When the metastable polymorph nucleates first: cubic versus hexagonal GaN

Model and conventions

A gas at temperature T can deposit a solid in two crystal forms, a stable one (s) and a metastable one (m). Chemical potentials are counted per formula unit, and k is Boltzmann's constant. The bulk chemical potentials obey μ_m = μ_s + δ with δ > 0. The driving force Δμ = μ_gas − μ_s refers to the stable form and is positive when that form can grow. The index i stands for s or m.

The results hold under four premises.

(a) The gas is an ideal mixture whose temperature and partial pressures stay fixed during nucleation. The bulk chemical potentials of the solids depend on T alone.

(b) A cluster forms in the gas, away from any wall or substrate. It is an incompressible sphere with the bulk volume v_i per formula unit, and its number n of formula units is treated as continuous.

(c) Its surface has an isotropic free energy γ_i per area, independent of cluster size and gas composition.

(d) A cluster keeps its crystal form while it grows.

Problem 1. The driving force

For the reaction

GaCl(gas) + NH₃(gas) → GaN(solid) + HCl(gas) + H₂(gas),

express the driving force to each form through the partial pressures.

Solution. Adding one formula unit to the solid consumes GaCl and NH₃ and releases HCl and H₂, so

μ_gas = μ(GaCl) + μ(NH₃) − μ(HCl) − μ(H₂).

By (a), each gas has μ = μ° + kT ln(p/p°), where p° is the standard pressure. Define the equilibrium constant K of the stable form by

kT ln K = μ°(GaCl) + μ°(NH₃) − μ°(HCl) − μ°(H₂) − μ_s.

Two gas molecules stand on each side of the reaction, so p° cancels:

Δμ = kT ln S,  S = K p(GaCl) p(NH₃) / [p(HCl) p(H₂)].  (1)

S is the supersaturation ratio with respect to the stable form. The driving forces to the two forms are

Δ_s = Δμ,  Δ_m = μ_gas − μ_m = Δμ − δ.

The stable form is therefore saturated at S = 1 and the metastable form at S = exp(δ/kT).

Problem 2. The barrier of one form

Find the critical size and the nucleation barrier of form i.

Solution. A sphere of n formula units has the radius r = (3n v_i/4π)^(1/3) and the area 4πr² = (36π)^(1/3) (n v_i)^(2/3). The work of forming it is the bulk gain plus the surface cost:

G_i(n) = −n Δ_i + A_i n^(2/3),  A_i = (36π)^(1/3) γ_i v_i^(2/3).  (2)

For Δ_i ≤ 0, G_i rises without bound and no cluster of that form can grow freely. For Δ_i > 0, the derivative −Δ_i + (2/3) A_i n^(−1/3) vanishes at the critical size n_i* = (2A_i/3Δ_i)³. The second derivative is negative, so this point is the single maximum, and its height is the barrier W_i = 4A_i³/(27Δ_i²). With the abbreviation

B_i = 4A_i³/27 = (16π/3) γ_i³ v_i²,

the barrier, critical size and critical radius are

W_i = B_i/Δ_i²,  n_i* = 2B_i/Δ_i³,  r_i* = 2γ_i v_i/Δ_i.  (3)

Two relations follow from (3):

W_i = n_i* Δ_i/2,  dW_i/dΔ_i = −n_i*.  (4)

Problem 3. The crossover

For which driving forces is the metastable barrier the lower one?

Solution. For 0 < Δμ ≤ δ the stable form has a finite barrier and the metastable form has none to cross, because G_m has no maximum. Take Δμ > δ, and define

R = (γ_m/γ_s)^(3/2) (v_m/v_s),

so that B_m/B_s = R². Equation (3) gives

W_m/W_s = [R Δμ/(Δμ − δ)]².

The bracket is positive, so W_m < W_s is equivalent to R Δμ < Δμ − δ, that is, to

(1 − R) Δμ > δ.

For R ≥ 1 the left side is not positive, and the stable form has the lower barrier at every driving force. For R < 1 the metastable form has the lower barrier when

Δμ > Δμ_x = δ/(1 − R).  (5)

Since Δμ_x > δ, this range lies inside the one taken above. By (1), the crossover supersaturation is

S_x = exp{δ/[(1 − R) kT]}.  (6)

Problem 4. The two nuclei at the crossover

For R < 1, find the common barrier and the two critical sizes at Δμ_x. Compare these sizes with the size n₀ at which clusters of the two forms have equal free energy.

Solution. Equation (5) gives Δμ_x − δ = R Δμ_x. The common barrier is

W_x = B_s (1 − R)²/δ².

By (4), equal barriers mean equal products n_i* Δ_i, so

n_s* = 2W_x/Δμ_x,  n_m* = n_s*/R.

The metastable nucleus is thus the one with more formula units.

Because A_m/A_s = R^(2/3), equation (2) gives

G_m(n) − G_s(n) = nδ − A_s (1 − R^(2/3)) n^(2/3).

This difference does not contain Δμ. It is negative below, and positive above,

n₀ = [A_s (1 − R^(2/3))/δ]³.  (7)

Clusters smaller than n₀ therefore have the lower free energy in the form that is metastable in bulk.

At the crossover both curves peak at the height W_x, but at different sizes. At n_s* the curve G_m lies below its own peak, so G_m < G_s there and n_s* < n₀. At n_m* the curve G_s lies below its own peak, so G_s < G_m there and n_m* > n₀. Hence

n_s* < n₀ < n_m*.

The critical metastable nucleus at the crossover would lower its free energy by changing form, and it is premise (d) that keeps it on the curve G_m.

Problem 5. Which form appears first?

Add the premise that the two forms nucleate as independent Poisson processes, with rates J_i = J₀ exp(−W_i/kT) in the gas volume considered and a common prefactor J₀. For R < 1 and Δμ > δ, find the probability f that the first nucleus is metastable, and find the largest value of f.

Solution. The probability that no nucleus has formed by the time t is exp[−(J_m + J_s)t]. Multiplying by J_m dt and integrating over all times gives

f = J_m/(J_m + J_s) = 1/[1 + exp(−D/kT)],  D = W_s − W_m.  (8)

So f exceeds 1/2 when D > 0, which is condition (5). This is the sense in which the metastable form nucleates first above S_x.

By (4), dD/dΔμ = n_m* − n_s*. The ratio of the critical sizes,

n_m*/n_s* = R² [Δμ/(Δμ − δ)]³,

falls monotonically from infinity to R² < 1 as Δμ rises from δ. D therefore has a single maximum, where the two sizes are equal. There Δμ − δ = R^(2/3) Δμ, which gives the position and height of the peak:

Δμ_p = δ/(1 − R^(2/3)),  D_max = B_s (1 − R^(2/3))³/δ².  (9)

Since R^(2/3) > R, the peak lies above Δμ_x. Beyond it both barriers shrink toward zero and f falls back toward 1/2. The largest f is (8) evaluated at D_max.

Problem 6. A model of GaN growth from GaCl and NH₃

Take hexagonal GaN as the stable form and cubic GaN as the metastable one, with these assumed parameters:

δ = 20 meV per formula unit
γ_s = 1.00 J/m² and γ_m = 0.97 J/m²
v_s = v_m = 0.023 nm³
K = 10

All results below belong to this model and are not measured properties of GaN. The conditions are T = 1300 K, p(NH₃) = 20 kPa, p(H₂) = 50 kPa and p(HCl) = 20 Pa.

(i) Find the GaCl pressure above which the cubic form nucleates first.
(ii) Describe the nuclei at that pressure.
(iii) Find f at several GaCl pressures, and its maximum.
(iv) At p(GaCl) = 400 Pa, find the range of HCl pressures in which the hexagonal form nucleates first.
(v) Repeat (i) for assumed values γ_m = 0.96 J/m² and 0.98 J/m².

Solution.

(i) Here kT = 0.112 eV. By (1), the hexagonal form is saturated at p(GaCl) = p(HCl) p(H₂)/[K p(NH₃)] = 5 Pa. The cubic form is saturated at exp(δ/kT) times this pressure, 5.98 Pa.

With equal volumes, R = (γ_m/γ_s)^(3/2) = 0.9553, which is below 1. Equations (5) and (6) give

Δμ_x = 0.448 eV,  S_x = 54.5.

The cubic form nucleates first above p(GaCl) = 272 Pa. Between 5.98 Pa and that pressure, both forms can grow but the hexagonal one has the lower barrier.

(ii) The common barrier is W_x = 10.7 eV, or 95.9 kT. The hexagonal nucleus has a radius of 0.641 nm and holds 48.0 formula units. The cubic nucleus has a radius of 0.651 nm and holds 50.2. Equation (7) gives n₀ = 49.1, between the two sizes.

(iii) Equations (1), (3) and (8) give:

p(GaCl) in Pa | Δμ in eV | W_s/kT | W_m/kT | f
100 | 0.336 | 170.8 | 176.3 | 0.004
200 | 0.413 | 112.7 | 113.5 | 0.292
400 | 0.491 | 79.8 | 79.2 | 0.657
1000 | 0.594 | 54.6 | 53.4 | 0.774

The probability passes 1/2 between the second and third rows. By (9), it peaks at Δμ_p = 0.667 eV, or p(GaCl) = 1.92 kPa, where D_max = 1.30 kT and f = 0.786. At every GaCl pressure at which nucleation occurs, the first nucleus is therefore hexagonal with a probability of at least 0.214.

(iv) By (1), S is inversely proportional to p(HCl). With the other pressures fixed, S falls to S_x at p(HCl) = 29.4 Pa and to 1 at 1.60 kPa. The hexagonal form nucleates first between these two pressures. Below the range the cubic form does, and above it Δμ is negative and both forms are etched.

(v) For γ_m = 0.96 J/m², R = 0.9406 and Δμ_x = 0.337 eV, so the crossover lies at p(GaCl) = 101 Pa. For γ_m = 0.98 J/m², R = 0.9702 and Δμ_x = 0.670 eV, and it lies at 1.98 kPa. Because 1 − R stands in the denominator of the exponent in (6), this change of 0.02 J/m² in the cubic surface energy raises the model's crossover pressure by a factor of 19.6.

The probability f that the first nucleus is cubic, from (8), is plotted against p(GaCl) for the three values of γ_m, with γ_s = 1.00 J/m², T = 1300 K and the other pressures held at their stated values. The curves rise through 1/2 at the crossover pressures, 101 Pa, 272 Pa and 1.98 kPa, and the lower the cubic surface energy, the steeper and higher the rise. For γ_m = 0.97 J/m², f reaches only 0.786, at 1.92 kPa, and then declines slowly as both barriers shrink.

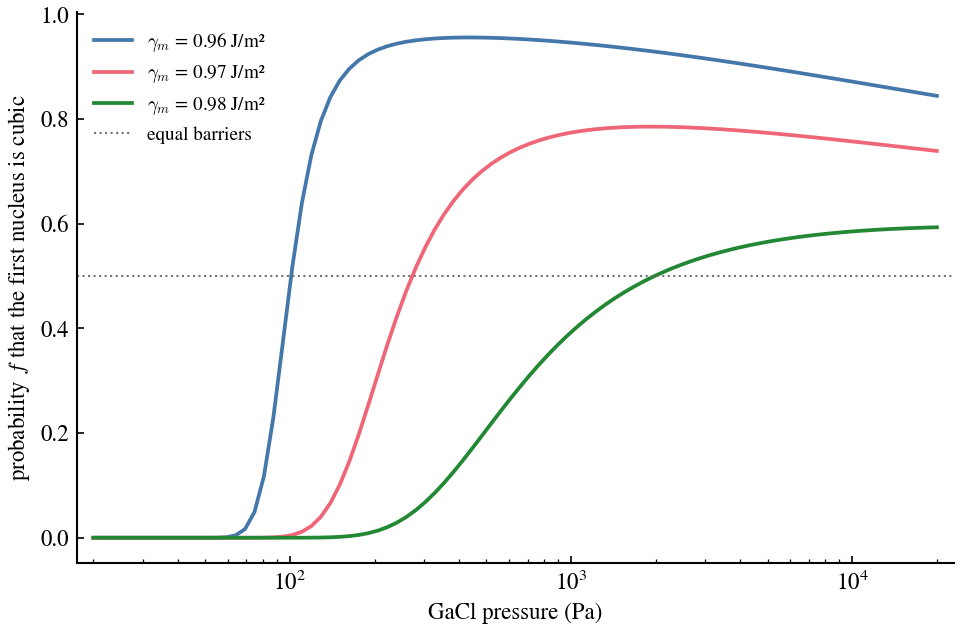

